# Elastic barrier for a molecule passing a silica ring

## Problem

A silica ring, the doorway, is modelled as a spherical cavity of radius $r_d$ in an infinite, homogeneous, isotropic and initially unstressed medium. The medium is linearly elastic, with shear modulus $G>0$ and bulk modulus $K>0$. The molecule is a rigid sphere of radius $r>r_d$ that displaces the wall radially by $\delta=r-r_d$. The displacement vanishes at infinity. The barrier $E_b$ is defined as the least elastic energy with the molecule in the doorway, measured from a state in which it sits in a void without straining the medium.

(a) Write the energy of a radial displacement field.
(b) Find $E_b$ with two basis functions.
(c) Compare with the result for a general field.
(d) Evaluate $E_b$ for H₂O in a model thermal oxide.

## Solution

### (a) Energy functional

By Kirchhoff's uniqueness theorem, for $K,G>0$ these boundary conditions have one equilibrium field. Rotations about the centre leave the problem unchanged, so this field is radial, $u(s)$, where $s$ is the distance from the centre.

With extension counted positive, the radial strain is $u'=du/ds$ and both tangential strains are $u/s$. Define the dilatation $\theta$ and the shear $\gamma$ by

$$\theta=u'+\frac{2u}{s},\qquad \gamma=u'-\frac{u}{s}.$$

The traceless part of the strain has principal values $2\gamma/3$, $-\gamma/3$, $-\gamma/3$, whose squares sum to $2\gamma^2/3$. Hooke's law then gives

$$E[u]=4\pi\int_{r_d}^\infty\left(\frac K2\theta^2+\frac{2G}{3}\gamma^2\right)s^2\,ds,\qquad u(r_d)=\delta. \tag{1}$$

### (b) Two basis functions

With one basis function the wall condition fixes the whole field. Two is thus the smallest number that lets the medium trade shear against volume change. With $x=s/r_d$, take

$$u=q_1x^{-2}+q_2x^{-3},\qquad q_1+q_2=\delta .$$

The strains are

$$\theta=-\frac{q_2}{r_d}x^{-4},\qquad \gamma=-\frac{3q_1x^{-3}+4q_2x^{-4}}{r_d}.$$

The first function has no dilatation. Using $\int_1^\infty x^{-n}dx=1/(n-1)$ for $n>1$ in (1),

$$E=\frac{2\pi}{5}Kr_d\,q_2^2+8\pi Gr_d\left(q_1^2+2q_1q_2+\frac{16}{15}q_2^2\right).$$

Completing the square,

$$E=8\pi Gr_d\left[(q_1+q_2)^2+\eta\,q_2^2\right],\qquad \eta=\frac{M}{20G},\qquad M=K+\frac43G. \tag{2}$$

The wall condition fixes the first term in the bracket at $\delta^2$. Since $\eta>0$, the minimum lies at $q_2=0$, $q_1=\delta$:

$$\boxed{E_b=8\pi G\,r_d\,(r-r_d)^2} \tag{3}$$

The bulk modulus enters (2) through the stiffness of the coordinate $q_2$, and that coordinate stays at zero.

As a check, the radial stress is $\sigma_{ss}=K\theta+\tfrac43G\gamma$. At the wall $\theta=0$ and $\gamma=-3\delta/r_d$, so the molecule exerts the pressure

$$p=-\sigma_{ss}(r_d)=\frac{4G\delta}{r_d}.$$

This pressure rises linearly with the opening. Its work is $\tfrac12p\cdot4\pi r_d^2\,\delta=8\pi Gr_d\delta^2$, in agreement with (3).

### (c) General field

Let $u$ be any smooth radial field with $u(r_d)=\delta$ and $su^2\to0$ at infinity. The definitions in (a) give

$$\theta^2-\gamma^2=\frac{6uu'}{s}+\frac{3u^2}{s^2}=\frac{3}{s^2}\frac{d}{ds}\left(su^2\right).$$

Eliminating $\gamma^2$ from (1) and integrating the total derivative yields

$$E[u]=8\pi Gr_d\,\delta^2+2\pi M\int_{r_d}^\infty\theta^2s^2\,ds. \tag{4}$$

This has the structure of (2): a term fixed by the wall, plus a non-negative term proportional to $M$. The second term vanishes if and only if $\theta=(s^2u)'/s^2=0$ everywhere, which means

$$u=\delta\,\frac{r_d^2}{s^2}.$$

The equilibrium strain outside the cavity is therefore pure shear, in the sense of zero volume change, and $K$ drops out of the barrier.

The two-function model reproduces the general minimum because its basis contains this field. For a finite basis whose span lacks it, the integral in (4) has a positive minimum. The estimate then exceeds (3) and grows linearly with $K$. For example, $x^{-3}$ alone gives $E=(1+\eta)E_b$.

### (d) Numbers

The assumed parameters of the model are an effective H₂O radius $r$ = 0.14 nm, a doorway radius $r_d$ = 0.11 nm and a shear modulus $G$ = 30 GPa. The opening is then $\delta$ = 0.030 nm, and (3) gives

**$E_b$ = 0.466 eV, or 45.0 kJ/mol.**

For three assumed bulk moduli, (2) gives the following energies.

| $K$ (GPa) | $\eta$ | $x^{-3}$ alone (eV) | Minimum with both functions (eV) |
|---|---|---|---|
| 10 | 0.0833 | 0.505 | 0.466 |
| 40 | 0.133 | 0.528 | 0.466 |
| 160 | 0.333 | 0.621 | 0.466 |

The energy of the dilating field rises with $K$, while the minimum equals (3) in each row.

Compared across the three bulk moduli, the energy (2) as a function of $q_2/\delta$ differs in curvature but not in its minimum, with $q_1+q_2=\delta$ = 0.030 nm, $r_d$ = 0.11 nm and $G$ = 30 GPa held fixed. A larger $K$ steepens the parabola and raises the estimate from $x^{-3}$ alone, at $q_2/\delta=1$. All three curves touch $E_b$ = 0.466 eV at $q_2=0$, where the medium keeps its volume.

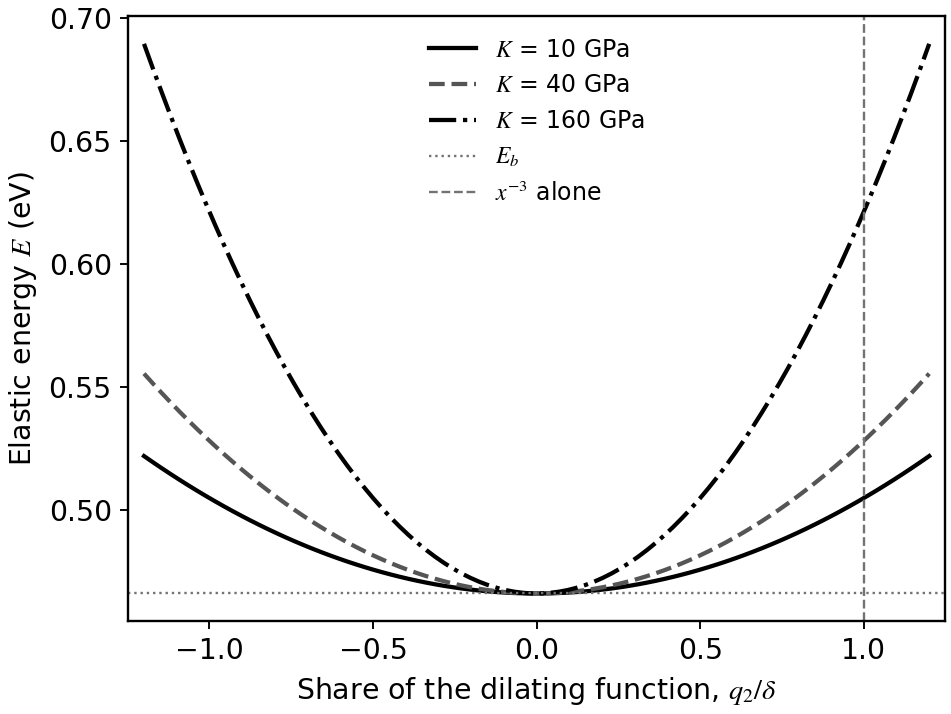

The equilibrium energy density is $6G\delta^2r_d^4/s^6$, so the fraction of $E_b$ stored within radius $s$ is $1-(r_d/s)^3$. Thus $7/8$ of the barrier lies within $2r_d$ = 0.22 nm of the centre.

At the wall the pressure is 32.7 GPa, the tangential strain is $\delta/r_d$ = 0.273 and the radial strain is $-2\delta/r_d$ = −0.545. All these values are the model's: they rest on a rigid spherical molecule and an infinite isotropic continuum taken to be linearly elastic at these strains.